Quasiparticle lifetime from electron–electron collisions

The system is an electron gas of density n in three dimensions with a uniform neutralising background and the parabolic band ħ²k²/2m, where m is the free-electron mass. SI units are used, and e is the elementary charge. The Fermi wave number is k_F = (3π²n)^(1/3), the Fermi energy is E_F = ħ²k_F²/2m and the Fermi velocity is v_F = ħk_F/m. An excitation energy ξ is measured from the chemical potential, which is set equal to E_F because kT ≪ E_F is assumed. All excitation energies are likewise small against E_F. The equilibrium occupations are

f(ξ) = 1/(e^(ξ/kT) + 1),  n_B(E) = 1/(e^(E/kT) − 1),

where n_B is a shorthand for the Bose function. Collisions are treated by the golden rule with a static screened interaction V(q). For two electrons of equal spin, the interference between the direct and the exchange amplitude is dropped.

Problem 1. From the golden rule to an energy integral

An electron in state p collides with an electron in state k and transfers the wave vector q to it. Reduce the rate Γ_out at which state p is emptied, and the rate Γ_in at which it is filled when empty, to integrals over the transferred energy E.

Solution. In a volume Ω the matrix element is V(q)/Ω. With a factor 2 for the spin of the struck electron,

Γ_out = (2π/ħ) Ω⁻² Σ_q V(q)² · 2 Σ_k f(ξ_k)[1 − f(ξ_(k+q))][1 − f(ξ_(p−q))] δ(ξ_p + ξ_k − ξ_(p−q) − ξ_(k+q)).

The two factors in square brackets are the Pauli blocking of the final states. Let E = ξ_p − ξ_(p−q) be the energy handed over. The struck electrons enter through

S(q,E) = 2 ∫ d³k/(2π)³ f(ξ_k)[1 − f(ξ_(k+q))] δ(ξ_(k+q) − ξ_k − E).

Let u be the cosine of the angle between k and q. Then ξ_(k+q) − ξ_k = (ħ²/2m)(2kqu + q²), and the integral of the delta function over u gives m/(ħ²kq), provided that the root lies in −1 ≤ u ≤ 1. For k near k_F and small E the root is u = −q/2k_F, so the condition reads q < 2k_F. With k dk = m dξ/ħ²,

S(q,E) = [m²/(2π²ħ⁴q)] ∫ da f(a)[1 − f(a+E)].

The Fermi functions obey f(a)[1 − f(a+E)] = [f(a) − f(a+E)][1 + n_B(E)], and the integral of f(a) − f(a+E) over all a is E. Therefore

S(q,E) = [m²/(2π²ħ⁴q)] E[1 + n_B(E)],  0 < q < 2k_F.

Next comes the sum over q. Let w be the cosine of the angle between p and q. Then E = (ħ²/2m)(2pqw − q²), so at fixed q one has dw = m dE/(ħ²pq), with p = k_F to leading order. Hence

Γ_out = (2π/ħ) · (1/4π²) ∫ q² dq V(q)² ∫ dE [m/(ħ²k_Fq)] [1 − f(ξ−E)] S(q,E).

The powers of q cancel apart from V(q)², and the result factorises:

Γ_out = C ∫ dE E[1 + n_B(E)][1 − f(ξ−E)],

C = [m³/(4π³ħ⁷k_F)] ∫₀^(2k_F) V(q)² dq.

The integral over E runs from −∞ to ∞, since the occupation factors confine E to the scale of |ξ| and kT.

The reverse collisions fill state p. They carry the factors f(ξ−E) and f(a+E)[1 − f(a)], and the second of these integrates to E n_B(E). Thus

Γ_in = C ∫ dE E n_B(E) f(ξ−E).

The angular conditions change this result only in intervals of q near 0 and near 2k_F, whose widths are of order |ξ|/ħv_F or kT/ħv_F. For an interaction that is finite at q = 0, the share of these intervals vanishes as the energies go to zero.

Problem 2. The phase-space law

Find the relaxation rate of a small disturbance δf in the occupation of a single state p, with all other states in equilibrium.

Solution. The occupation f_p of the state changes as df_p/dt = −f_p Γ_out + (1 − f_p) Γ_in. In equilibrium the right side is zero. A disturbance δf of this one state leaves Γ_out and Γ_in unchanged, so

dδf/dt = −(Γ_out + Γ_in) δf,  1/τ = Γ_out + Γ_in.

Put x = ξ/kT and y = E/kT, and write f and n_B as functions of these scaled energies. Adding the two integrands gives

(1 + n_B)(1 − f) + n_B f = n_B(y) + 1 − f(x−y) = n_B(y) + f(y−x).

The rate is therefore 1/τ = C(kT)² K(x) with

K(x) = ∫ dy y [n_B(y) + f(y−x)].

Differentiation with respect to x yields

dK/dx = ∫ dy y [−f′(y−x)] = x,

because −f′ is even about y = x and has unit area. Hence K(x) = x²/2 + K(0). At x = 0 the bracket is 1/(e^y − 1) + 1/(e^y + 1) = 1/sinh y, and expansion in powers of e^(−y) for y > 0 gives

K(0) = 2 ∫₀^∞ y dy/sinh y = 4 Σ_(j≥0) 1/(2j+1)² = 4 · π²/8 = π²/2.

The phase-space law follows:

1/τ(ξ,T) = (C/2)[ξ² + (πkT)²].

The square of the energy arises because two energies remain free after energy conservation, and blocking confines both to a range set by ξ and kT.

The separate rates follow from detailed balance. The integrand of Γ_in is e^(−x) times that of Γ_out, so Γ_out = [1 − f(ξ)]/τ and Γ_in = f(ξ)/τ. At ξ = 0 the emptying rate is thus half of 1/τ. At T = 0 and ξ > 0 the filling rate vanishes, and 1/τ = Cξ²/2 is the decay rate of the added electron.

Problem 3. The screened interaction

Evaluate C for Thomas–Fermi screening, first with the full range of q and then in the limit of high density.

Solution. Let N = mk_F/(π²ħ²) be the density of states at E_F per volume, with both spins counted. A slowly varying potential energy V shifts the local electron density by −NV. An electron together with the charge it displaces then produces

V(q) = [e²/(ε₀q²)][1 − N V(q)],

which gives

V(q) = e²/[ε₀(q² + s²)],  s² = e²N/ε₀ = e²mk_F/(π²ħ²ε₀).

This V is finite at q = 0, as Problem 1 requires. With X = 2k_F/s,

∫₀^(2k_F) dq/(q² + s²)² = (1/2s³)[arctan X + X/(1 + X²)] = πG(X)/(4s³),

G(X) = (2/π)[arctan X + X/(1 + X²)].

The derivative dG/dX = (4/π)/(1 + X²)² is positive and G → 1 as X → ∞, so G < 1 at every finite X. With the Bohr radius a₀ = 4πε₀ħ²/(me²) one finds X² = πk_Fa₀. High density therefore means large X, and there G = 1. In general

C/2 = [m³/(8π³ħ⁷k_F)] (e²/ε₀)² πG/(4s³).

Problem 4. The Quinn–Ferrell formula

Express the rate through the plasma frequency ω_p = √(ne²/ε₀m), and then through the density parameter r_s defined by 4π(r_sa₀)³/3 = 1/n.

Solution. From the expression for s², (e²/ε₀)² = π⁴ħ⁴s⁴/(m²k_F²). Insertion gives

C/2 = π²msG/(32ħ³k_F³).

Since E_F² = ħ⁴k_F⁴/4m², this is

C/2 = (π²/128) s v_F G/E_F².

The screening wave number and the plasma frequency are linked by

s²v_F² = e²k_F³/(π²ε₀m) = 3ne²/(ε₀m) = 3ω_p²,

so that s v_F = √3 ω_p. The relaxation rate becomes

1/τ(ξ,T) = (√3π²/128) ω_p G [ξ² + (πkT)²]/E_F².

At T = 0 and high density, where G = 1, it reduces to the Quinn–Ferrell formula

1/τ = (√3π²/128) ω_p [(E − E_F)/E_F]².

For the second form, use the Hartree energy E_h = ħ²/(ma₀²). The definition of r_s gives k_Fa₀ = (9π/4)^(1/3)/r_s, and hence

E_F = (1/2)(9π/4)^(2/3) E_h/r_s²,  ħω_p = √3 E_h r_s^(−3/2).

Solving for τ,

τ (E − E_F)² = B r_s^(−5/2),  B = [32/(3π²)](9π/4)^(4/3) ħE_h = 263 fs eV².

At fixed excitation energy the high-density lifetime grows as the gas becomes denser, because τ varies as r_s^(−5/2).

Problem 5. The mean rate of thermal quasiparticles

Average 1/τ over the thermal layer at the Fermi surface with the normalised weight −∂f/∂ξ.

Solution. With x = ξ/kT, integration by parts and expansion of f in powers of e^(−x) give

⟨x²⟩ = 4 ∫₀^∞ x f dx = 4 Σ_(j≥1) (−1)^(j+1)/j² = 4 · π²/12 = π²/3.

The mean of ξ² + (πkT)² is therefore (4/3)(πkT)². The mean rate is 4/3 of the rate at ξ = 0:

1/τ_th = ⟨1/τ⟩ = (4/3)(√3π²/128) ω_p G (πkT/E_F)².

Here τ_th is defined as the inverse of the mean rate. At fixed density it varies as T⁻².

Problem 6. A model metal line at 300 K and 4 K

A metal line is modelled as the electron gas above with an assumed density parameter r_s = 2.7 and an assumed width of 50 nm. Find the lifetime of its thermal quasiparticles at both temperatures, and compare the distance v_Fτ_th with the width.

Solution. The model parameters follow from r_s:

E_F = 6.87 eV
ħω_p = 10.6 eV
v_F = 1.56 × 10⁶ m/s
X = 1.49
G = 0.919

The ratio kT/E_F is 0.0038 at the higher temperature, so the premise kT ≪ E_F is met. The value of X is not large, so the finite range of q is kept through G. Setting G = 1 instead gives the high-density formula, whose times are shorter by the factor G.

At 300 K:
πkT = 81.2 meV
τ at ξ = 0, high-density formula: 3.32 ps
τ_th, high-density formula: 2.49 ps
τ_th with the full range of q: 2.71 ps
v_Fτ_th with the full range of q: 4.22 μm

At 4 K:
πkT = 1.08 meV
τ at ξ = 0, high-density formula: 18.7 ns
τ_th, high-density formula: 14.0 ns
τ_th with the full range of q: 15.3 ns
v_Fτ_th with the full range of q: 23.7 mm

Cooling lengthens each time by the factor (300/4)² = 5625, which is the phase-space law at fixed density.

The excitation energy ξ is varied in the plot of the lifetime τ(ξ,T), with r_s = 2.7 held fixed and the full range of q kept, at 300 K and 4 K. Each curve is flat for ξ well below its πkT, marked by a vertical line, and falls as ξ⁻² well above it. Beyond the larger πkT the two curves merge, since the temperature then hardly matters.

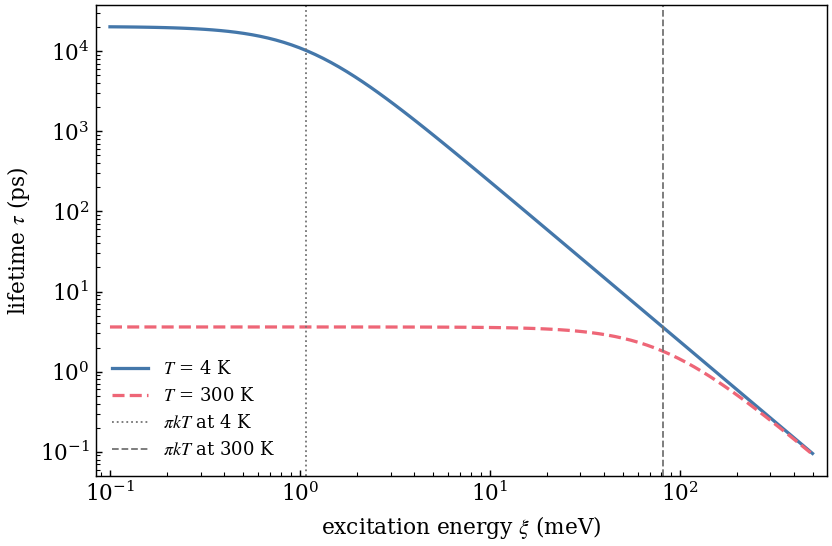

At both temperatures v_Fτ_th exceeds the width of the model line, at 300 K by a factor of 84. A quasiparticle that flies straight across the line at v_F thus reaches the other side before the time τ_th has passed.

The rate 1/τ_th is not by itself a rate of current loss. Each collision turns the wave vectors p and k into p − q and k + q, whose sum is unchanged. In a parabolic band the current is −eħ/m times the sum of all wave vectors per volume, so these collisions leave it unchanged while they relax the occupation of the single states.